# Low-temperature polar-optical mobility from the Fröhlich coupling

**Student:** Below the LO phonon energy an electron can't emit a phonon. Does the mobility then follow from the absorption rate alone?

**Lecturer:** To leading order at low temperature, yes, but that needs proof. The premises are these.

- The band is isotropic and parabolic with mass $m^*$, and the electrons are nondegenerate.
- There is one dispersionless LO mode of frequency $\omega$. It is in equilibrium, with occupation $N=1/(e^{\hbar\omega/k_BT}-1)$.
- Unscreened Fröhlich coupling, treated by the golden rule, is the sole scattering mechanism.
- The field is weak, and $t=k_BT/\hbar\omega\ll1$.

I use SI units and $e>0$. With crystal volume $V$ and $r_0=\sqrt{\hbar/2m^*\omega}$, the squared coupling is
$$|M_q|^2=\frac{4\pi\alpha}{V}\frac{(\hbar\omega)^2r_0}{q^2},\qquad
\alpha=\frac{e^2}{4\pi\varepsilon_0\hbar}\sqrt{\frac{m^*}{2\hbar\omega}}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right).$$
Here $\varepsilon_\infty$ and $\varepsilon_s$ are the high-frequency and static relative permittivities.

## The absorption rate

**Student:** Where does the factor 2 in $2\alpha\omega N$ come from?

**Lecturer:** From the golden rule. An electron with wavevector $k$ and energy $E=x\hbar\omega$ goes to $k'$ with energy $(x+1)\hbar\omega$. Since $E=\hbar^2k^2/2m^*$, we have $k=\sqrt x/r_0$ and $k'=\sqrt{x+1}/r_0$. The energy delta function turns $\int k'^2dk'$ into $m^*k'/\hbar^2$. With $u$ the cosine of the scattering angle,
$$\Gamma_a(x)=\frac{2\pi}{\hbar}N\,\frac{4\pi\alpha(\hbar\omega)^2r_0}{4\pi^2}\,\frac{m^*k'}{\hbar^2}\int_{-1}^{1}\frac{du}{k^2+k'^2-2kk'u}.$$
The integral is
$$\frac1{kk'}\ln\frac{k'+k}{k'-k}=\frac{2\,\mathrm{arsinh}\sqrt x}{kk'},$$
because $r_0^2(k'^2-k^2)=1$ makes the logarithm equal to $2\ln(\sqrt{x+1}+\sqrt x)$. Using $m^*r_0^2/\hbar=1/2\omega$,
$$\Gamma_a(x)=2\alpha\omega N\,\frac{\mathrm{arsinh}\sqrt x}{\sqrt x}\;\longrightarrow\;2\alpha\omega N\quad(x\to0).$$

The reverse process, emission from $x+1$ down to $x$, has $N+1$ in place of $N$. Its initial wavevector is $k'$, so
$$\Gamma_e(x)=2\alpha\omega(N+1)\,\frac{\mathrm{arsinh}\sqrt x}{\sqrt{x+1}}.$$

## Does the return trip restore the momentum?

**Student:** Here is my objection. After absorbing, the electron can emit and come back to its old energy. If it also gets its old direction back, the current hasn't relaxed, and $1/\Gamma_a$ is the wrong time.

**Lecturer:** Then we must keep the return in the Boltzmann equation. Let $W(\mathbf k\to\mathbf k')$ be the transition rate, $f_0$ the Maxwell–Boltzmann distribution and $\boldsymbol{\mathcal E}$ the field. Write
$$f=f_0\left[1-\frac{e}{k_BT}\,\boldsymbol{\mathcal E}\cdot\boldsymbol\Lambda(\mathbf k)\right].$$
The force is $-e\boldsymbol{\mathcal E}$, and $\nabla_{\mathbf k}f_0=-\hbar\mathbf v f_0/k_BT$. Detailed balance, $f_0(\mathbf k')W(\mathbf k'\to\mathbf k)=f_0(\mathbf k)W(\mathbf k\to\mathbf k')$, then reduces the steady linear equation to
$$\mathbf v(\mathbf k)=\sum_{\mathbf k'}W(\mathbf k\to\mathbf k')\left[\boldsymbol\Lambda(\mathbf k)-\boldsymbol\Lambda(\mathbf k')\right].$$
By isotropy, $\boldsymbol\Lambda=\hat{\mathbf k}\,\ell$. Averaging over final directions therefore brings in the mean cosine
$$c(x)=\frac{\int u\,du/(k^2+k'^2-2kk'u)}{\int du/(k^2+k'^2-2kk'u)}
=\frac{2x+1}{2\sqrt{x(x+1)}}-\frac1{2\,\mathrm{arsinh}\sqrt x}.$$
Absorption and the reverse emission share the kernel $1/|\mathbf k-\mathbf k'|^2$, so they share $c$.

**Student:** But the equation links $x$ to $x+1$, that to $x+2$, and so on.

**Lecturer:** Take $0<x<1$. From $x+1$, the rate of a further absorption relative to emission is
$$\frac{\Gamma_a(x+1)}{\Gamma_e(x)}=e^{-1/t}\,\frac{\mathrm{arsinh}\sqrt{x+1}}{\mathrm{arsinh}\sqrt x}.$$
To leading order in $e^{-1/t}$ we drop it. Two equations remain, with subscripts 0 and 1 for energies $x$ and $x+1$:
$$v_0=\Gamma_a(\ell_0-c\,\ell_1),\qquad v_1=\Gamma_e(\ell_1-c\,\ell_0).$$
The second gives $\ell_1=c\ell_0+v_1/\Gamma_e$. Put into the first, it yields
$$\ell_0=\frac{1}{1-c^2}\left(\frac{v_0}{\Gamma_a}+\frac{c\,v_1}{\Gamma_e}\right).$$
The second term divided by the first is $c\,e^{-1/t}(x+1)/x$, so it also drops at this order. The transport time is
$$\tau(x)=\frac{\ell_0}{v_0}=\frac{1}{\Gamma_a(x)\,[1-c(x)^2]}.$$

**Student:** So my objection sits in $c^2$.

**Lecturer:** Exactly there: one factor $c$ for the way up and one for the way down. For small $x$,
$$\frac{2x+1}{2\sqrt{x(x+1)}}=\frac{1}{2\sqrt x}\left(1+\frac{3x}{2}+\dots\right),\qquad
\frac1{2\,\mathrm{arsinh}\sqrt x}=\frac1{2\sqrt x}\left(1+\frac x6+\dots\right).$$
Their difference is $c=\frac23\sqrt x+\dots$, so $c^2=\frac49x+\dots$. The round trip loses the memory of direction as $x\to0$. With $\sqrt x/\mathrm{arsinh}\sqrt x=1+x/6+\dots$,
$$\tau(x)=\frac1{2\alpha\omega N}\left[1+\left(\frac16+\frac49\right)x+\dots\right]
=\frac1{2\alpha\omega N}\left[1+\frac{11}{18}x+\dots\right].$$

How much does the return trip lengthen the transport time as the electron's energy rises? The plot shows $\tau(x)$ in units of $1/(2\alpha\omega N)$, which leaves no material parameter or temperature to fix, together with $1/\Gamma_a$ alone and the first-order series. With and without the return, the curves meet as $x\to0$ and separate until they differ by a factor of 1.32 at $x=1$, where the series lies above both.

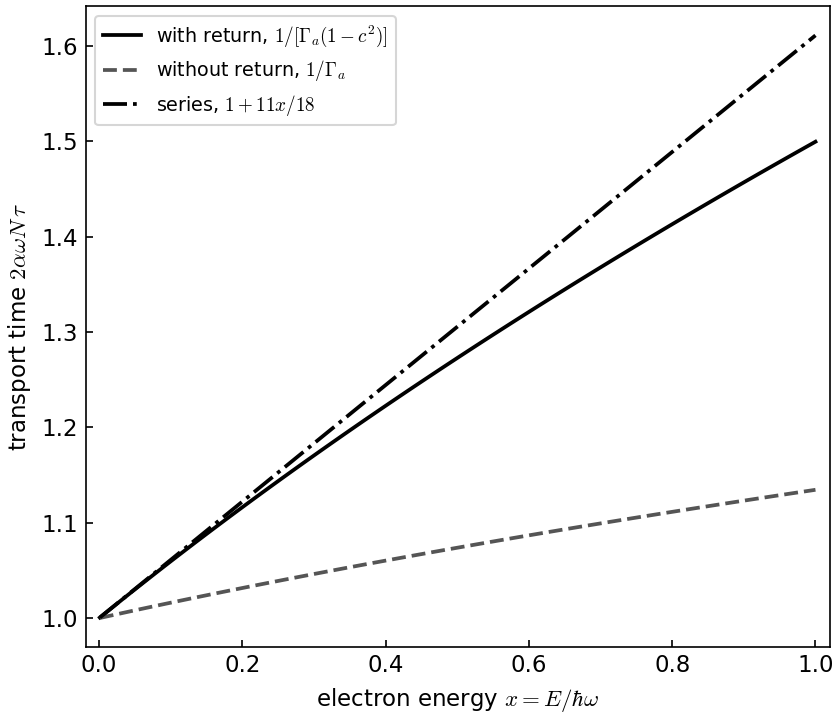

## From the time to the mobility

**Student:** The electrons have a spread of energies. Which $x$ do I insert?

**Lecturer:** We average. The drift velocity is the mean of $\mathbf v$ over $f$. Its magnitude divided by the field is
$$\mu=\frac{e}{3k_BT}\langle v\ell\rangle=\frac{e}{3k_BT}\langle v^2\tau\rangle.$$
The density of states is proportional to $\sqrt x$ and $v^2=2\hbar\omega x/m^*$. With $x=ty$ this becomes
$$\mu=\frac{e}{m^*}\,\frac{1}{\Gamma(5/2)}\int_0^\infty y^{3/2}e^{-y}\,\tau(ty)\,dy,$$
where $\Gamma(5/2)$ is the gamma function.

**Student:** Your $\tau$ was derived for $x<1$, yet the integral runs to infinity.

**Lecturer:** The part with $x>1$ has $y>1/t$, where the weight is exponentially small. At leading order $\ell_1=c\ell_0$, so the upper electrons inherit a mean free path shorter than that of the lower ones. They offer no large factor to offset the small weight. We may therefore use the small-$x$ series under the integral. The weighted mean of $y$ is $\Gamma(7/2)/\Gamma(5/2)=5/2$, and $\frac{11}{18}\cdot\frac52=\frac{55}{36}$. Hence
$$\mu=\frac{e}{2\alpha\omega m^*N}\left[1+\frac{55}{36}\,t+O(t^2)\right].$$
The leading term is the result:
$$\boxed{\mu\simeq\frac{e\left(e^{\hbar\omega/k_BT}-1\right)}{2\alpha\,\omega\,m^*}},\qquad k_BT\ll\hbar\omega.$$

**Student:** You dropped terms of relative order $e^{-1/t}$. Doesn't the $-1$ have that size too?

**Lecturer:** It does. Keeping it writes $1/N$ in full and claims no added accuracy. The first correction in $t$ is a power, so it outweighs the $-1$ as $t\to0$.

## A model of bulk In₂O₃ at 150 K

**Student:** What does the formula give for bulk In₂O₃?

**Lecturer:** We can evaluate a one-mode model of it. The assumed parameters are $\hbar\omega=$ 70 meV, $m^*=$ 0.2 $m_e$ with $m_e$ the free-electron mass, $\varepsilon_\infty=$ 4 and $\varepsilon_s=$ 9. The steps are:

| Quantity | Model value |
|---|---|
| $t=k_BT/\hbar\omega$ | 0.185 |
| $\alpha$ | 0.866 |
| $N$ | 0.00447 |
| $1/(2\alpha\omega N)$ | 1.22 ps |
| Leading-order $\mu$ | 1.07 × 10⁴ cm²/(V s) |

**Student:** Is $t$ small enough, and is $\alpha$?

**Lecturer:** The term $55t/36$ would add 28 percent to the leading value, so the temperature correction is visible here. The coupling $\alpha$ exceeds one half, so the golden rule enters as a premise of the model, and this derivation sets no bound on higher orders in $\alpha$. Under the stated premises, the leading-order mobility of the model is 1.07 × 10⁴ cm²/(V s). It is the model's value, not a measured mobility of In₂O₃.